# Appendix: Cascading scattering matrices and the one-flux limit

## 1. Premises and conventions

Carriers of one parabolic, isotropic band with effective mass $m$ cross a slab $0<x<L$ and leave through its two faces. The distribution $f(x,\mathbf k)$ is normalized so that the carrier density is $n=\int f\,d^3k/(4\pi^3)$. In the steady state it obeys

$$
v_x\frac{\partial f}{\partial x}+\frac{F_x}{\hbar}\frac{\partial f}{\partial k_x}
=\int\left[S(\mathbf k',\mathbf k)f(\mathbf k')-S(\mathbf k,\mathbf k')f(\mathbf k)\right]d^3k' .
$$

The premises are:

1. The carriers are nondegenerate, and the force $F_x(x)$ and the scattering rates $S$ do not depend on $f$. The equation is then linear in $f$.
2. Carriers are neither generated nor lost in the slab.
3. The distribution entering at $x=0$ with $v_x>0$ and the one entering at $x=L$ with $v_x<0$ determine the steady solution.
4. At each plane where slabs meet, the states of each direction are divided into $M$ bins. Within a bin, $f$ has a fixed shape, so one number, the flux $\int_{\rm bin}|v_x|f\,d^3k/(4\pi^3)$, specifies it.

Premise 4 is the closure of the method: a distribution leaving a slab is represented by its $M$ bin fluxes before it enters the next slab.

Let the column vector $a$ hold the fluxes entering from the left and $b$ those entering from the right. By linearity, the fluxes leaving to the right and to the left are

$$
a_{\rm out}=t\,a+r'\,b,\qquad b_{\rm out}=r\,a+t'\,b. \tag{1}
$$

Unprimed matrices belong to incidence from the left, primed ones to incidence from the right. Their elements are probabilities and hence nonnegative.

Integrating the Boltzmann equation over $\mathbf k$ removes the force term, because $f$ vanishes at large $|\mathbf k|$. It also removes the collision term, because its two parts cancel when $\mathbf k$ and $\mathbf k'$ are exchanged. The net flux is therefore independent of $x$, and the total flux entering the slab equals the total flux leaving it. With the row vector $u=(1,\dots,1)$ this reads

$$
u(t+r)=u,\qquad u(t'+r')=u. \tag{2}
$$

## 2. Two slabs in series

Slab 1 lies to the left of slab 2. At their common plane let $c$ be the flux vector moving right and $d$ the one moving left. Equation (1) for each slab gives

$$
c=t_1a+r_1'd,\qquad d=r_2c+t_2'b. \tag{3}
$$

Inserting the second relation into the first yields

$$
(1-r_1'r_2)\,c=t_1a+r_1't_2'b. \tag{4}
$$

The matrix on the left has an inverse if every bin entering slab 2 from the left has a nonzero total probability of transmission. To see this, let $\|A\|$ be the largest column sum of the absolute values of the elements of $A$. By (2), $\|r_2\|<1$ and $\|r_1'\|\le 1$, so $\|r_1'r_2\|\le\|r_1'\|\,\|r_2\|<1$. The geometric series then converges:

$$
G\equiv(1-r_1'r_2)^{-1}=\sum_{n=0}^{\infty}(r_1'r_2)^n .
$$

Its $n$th term describes carriers that have been reflected $n$ times by slab 2 and sent back $n$ times by slab 1.

Thus $c=G(t_1a+r_1't_2'b)$. The flux leaving to the right is $t_2c+r_2'b$, and the flux leaving to the left is $r_1a+t_1'd$. Reading off the coefficients of $a$ and $b$ gives

$$
\begin{aligned}
t&=t_2\,(1-r_1'r_2)^{-1}t_1,\\
r'&=r_2'+t_2\,G\,r_1't_2',\\
r&=r_1+t_1'r_2\,G\,t_1,\\
t'&=t_1'\,(1+r_2Gr_1')\,t_2'.
\end{aligned} \tag{5}
$$

The last bracket can be written as an inverse, because

$$
(1-r_2r_1')(1+r_2Gr_1')
=1-r_2r_1'+r_2(1-r_1'r_2)Gr_1'
=1 .
$$

Hence $t'=t_1'(1-r_2r_1')^{-1}t_2'$.

The combined slab conserves carriers. For $b=0$, (3) gives $d=r_2c$. Equation (2) then gives $ut_2c=uc-ud$ and $ut_1'd=ud-ur_1'd$. The total outgoing flux is

$$
ut_2c+ur_1a+ut_1'd=u(c-r_1'd)+ur_1a=u(t_1+r_1)a=ua .
$$

The same steps with the two sides exchanged cover $a=0$. The result of (5) therefore satisfies (2) and can serve as one slab in the next combination. Repeating the step builds a device from any finite number of slabs.

## 3. One flux per direction

Now take $M=1$ and add three premises:

5. There is no field, and the band edge is flat.
6. The scattering rates obey detailed balance at the lattice temperature $T_L$.
7. The fixed shape of each directed flux is the half of a Maxwellian at $T_L$ that moves in that direction, and this closure is applied at every plane.

The matrices become numbers: $t=T$, $t'=T'$, $r=1-T$ and $r'=1-T'$. In equilibrium the Maxwellian is a steady solution with the same directed flux $J_0$ at every plane and in both directions. The flux leaving through the left face is then

$$
(1-T)J_0+T'J_0=J_0 ,
$$

so $T'=T$. Equation (5) reduces to

$$
T=\frac{T_1T_2}{1-(1-T_1)(1-T_2)}=\frac{T_1T_2}{T_1+T_2-T_1T_2}. \tag{6}
$$

Taking the reciprocal gives $1/T=1/T_1+1/T_2-1$. Subtracting 1 from both sides gives

$$
\frac{1-T}{T}=\frac{1-T_1}{T_1}+\frac{1-T_2}{T_2}. \tag{7}
$$

The ratio of reflection to transmission is additive.

## 4. Transmission of a uniform slab

In a uniform material $T$ depends on the slab through its thickness $L$. Let $0<T(L)<1$ for $L>0$, and define $s(L)=(1-T)/T$. Then $s>0$, and (7) reads

$$
s(L_1+L_2)=s(L_1)+s(L_2).
$$

Since $s$ is positive, it increases with thickness. Repeated addition gives $s(pL_0/q)=(p/q)\,s(L_0)$ for positive integers $p$ and $q$ and any reference thickness $L_0$. For an arbitrary ratio $L/L_0$, choose rational numbers below and above it. Monotonicity places $s(L)/s(L_0)$ between the same two numbers. Letting them approach each other gives $s(L)=s(L_0)L/L_0$. With the length $\lambda=L_0/s(L_0)$,

$$
\frac{1-T}{T}=\frac{L}{\lambda},\qquad
T=\frac{\lambda}{\lambda+L},\qquad
R=1-T=\frac{L}{\lambda+L}. \tag{8}
$$

For a thin slice of thickness $h$, $R(h)/h=1/(\lambda+h)\to1/\lambda$ as $h\to0$. Thus $1/\lambda$ is the backscattering probability per unit length of a thin slice, and $\lambda$ is the mean free path for backscattering.

## 5. Fick's law

Let $J^+(x)$ and $J^-(x)$ be the magnitudes of the fluxes moving right and left inside the material. For the slice between $x$ and $x+h$, (1) gives

$$
\begin{aligned}
J^+(x+h)&=[1-R(h)]J^+(x)+R(h)J^-(x+h),\\
J^-(x)&=[1-R(h)]J^-(x+h)+R(h)J^+(x).
\end{aligned}
$$

Rearranging both relations gives the same right-hand side:

$$
\frac{J^\pm(x+h)-J^\pm(x)}{h}=-\frac{R(h)}{h}\left[J^+(x)-J^-(x+h)\right].
$$

For bounded fluxes the right-hand side stays bounded as $h\to0$, so the fluxes are continuous. The limit is

$$
\frac{dJ^+}{dx}=\frac{dJ^-}{dx}=-\frac{J}{\lambda},\qquad J=J^+-J^- . \tag{9}
$$

Subtracting the two equations confirms that $J$ is constant.

The density follows from the mean forward velocity of a half-Maxwellian. The factors for $v_y$ and $v_z$ cancel in the average, leaving

$$
v_T=\frac{\int_0^\infty v\,e^{-mv^2/(2k_BT_L)}dv}{\int_0^\infty e^{-mv^2/(2k_BT_L)}dv}
=\frac{k_BT_L/m}{\sqrt{\pi k_BT_L/(2m)}}
=\sqrt{\frac{2k_BT_L}{\pi m}}. \tag{10}
$$

The right-moving and left-moving densities are $J^+/v_T$ and $J^-/v_T$, so

$$
n=\frac{J^++J^-}{v_T}. \tag{11}
$$

Differentiating (11) and using (9) gives $dn/dx=-2J/(\lambda v_T)$, or

$$
J=-D\frac{dn}{dx},\qquad D=\frac{\lambda v_T}{2}. \tag{12}
$$

In equilibrium each direction holds half of the density, and the one-way flux is $nv_T/2$. In terms of the velocity $v_R=v_T/2$, which multiplies the total density in this flux, the same result is $D=\lambda v_R$.

No condition on $L/\lambda$ entered this derivation. Within premises 1–7, Fick's law relates the flux to the gradient of the actual density for any ratio of thickness to mean free path. The thickness enters through the boundary values of that density.

## 6. A thin base between emitter and collector

Consider the uniformly doped p-type base of an npn transistor, of width $L$. Its minority electrons satisfy premises 1–7. The emitter sends in a flux $J^+(0)=J_e$, and no electrons enter from the collector, so $J^-(L)=0$. Write the injected flux as

$$
J_e=\frac{n_ev_T}{2},
$$

where $n_e$ is the density that would exist at the emitter edge if the same flux arrived there from both directions.

By (8) and (12), the electron flux is

$$
J=TJ_e=\frac{\lambda}{\lambda+L}\,\frac{n_ev_T}{2}=\frac{Dn_e}{L+\lambda}. \tag{13}
$$

Since $J^+(L)=J$ and $J^-(L)=0$, integration of (9) gives $J^+(x)=J[1+(L-x)/\lambda]$ and $J^-(x)=J(L-x)/\lambda$. The density is

$$
n(x)=\frac{J}{v_T}\left[1+\frac{2(L-x)}{\lambda}\right]. \tag{14}
$$

With $J=Tn_ev_T/2$, its boundary values are

$$
n(0)=n_e\left(1-\frac T2\right),\qquad n(L)=n_e\frac T2 .
$$

Their difference is $n_e(1-T)$. Imposing $n(0)=n_e$ and $n(L)=0$ on Fick's law would instead give the flux $Dn_e/L$. The flux in (13) is smaller than this by the factor $L/(L+\lambda)=1-T$.

The base transit time is the stored number of electrons per area divided by the flux:

$$
\tau=\frac1J\int_0^L n\,dx=\frac{L}{v_T}+\frac{L^2}{\lambda v_T}
=\frac{L}{v_T}+\frac{L^2}{2D}. \tag{15}
$$

## 7. Numerical illustration

Take a model silicon base of width $L=$ 30 nm at $T_L=$ 300 K. Its parameters are assumed: an isotropic effective mass of 0.3 free-electron masses, a low-field minority-electron mobility $\mu=$ 300 cm²/(V s), and an injection density $n_e=$ 10¹⁶ cm⁻³. The results below are those of this model.

**Mean free path.** Equation (10) gives $v_T=$ 9.82 × 10⁴ m/s. For nondegenerate carriers, the Einstein relation $D=\mu k_BT_L/q$, with $q$ the elementary charge, gives $D=$ 7.76 cm²/s. Equation (12) then yields $\lambda=2D/v_T=$ 15.8 nm, which is shorter than the base.

**Transmission.** Equation (8) gives $T=$ 0.345. The cascade gives the same value when the base is cut into slabs of 10 nm and 20.0 nm. Their transmissions are 0.612 and 0.441, and (6) combines them to 0.345.

**Current.** The magnitude of the electron current density is $qJ=$ 2710 A/cm². Fick's law with the boundary values $n_e$ and zero would give 4140 A/cm². The ratio of the first to the second is 0.655, equal to $1-T$.

The electron current density is plotted against the base width $L$, with $T_L=$ 300 K, $n_e=$ 10¹⁶ cm⁻³, the mobility and the effective mass held fixed. For $L\ll\lambda$ the result of (13) approaches the injected current density $qJ_e$, whereas Fick's law with the boundary values $n_e$ and zero rises without limit. The two limiting lines cross at $L=\lambda=$ 15.8 nm, where (13) gives half their common value, and for $L\gg\lambda$ the two curves merge.

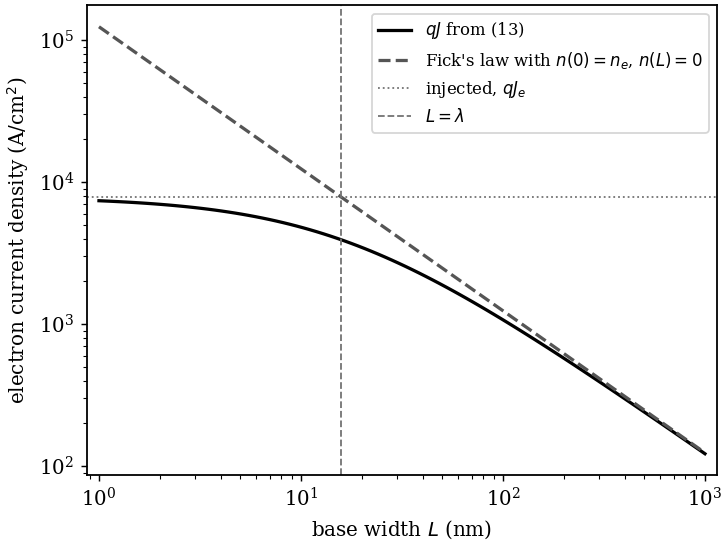

**Transit time.** The two terms of (15) are $L/v_T=$ 0.305 ps and $L^2/(2D)=$ 0.580 ps. Their sum is $\tau=$ 0.886 ps.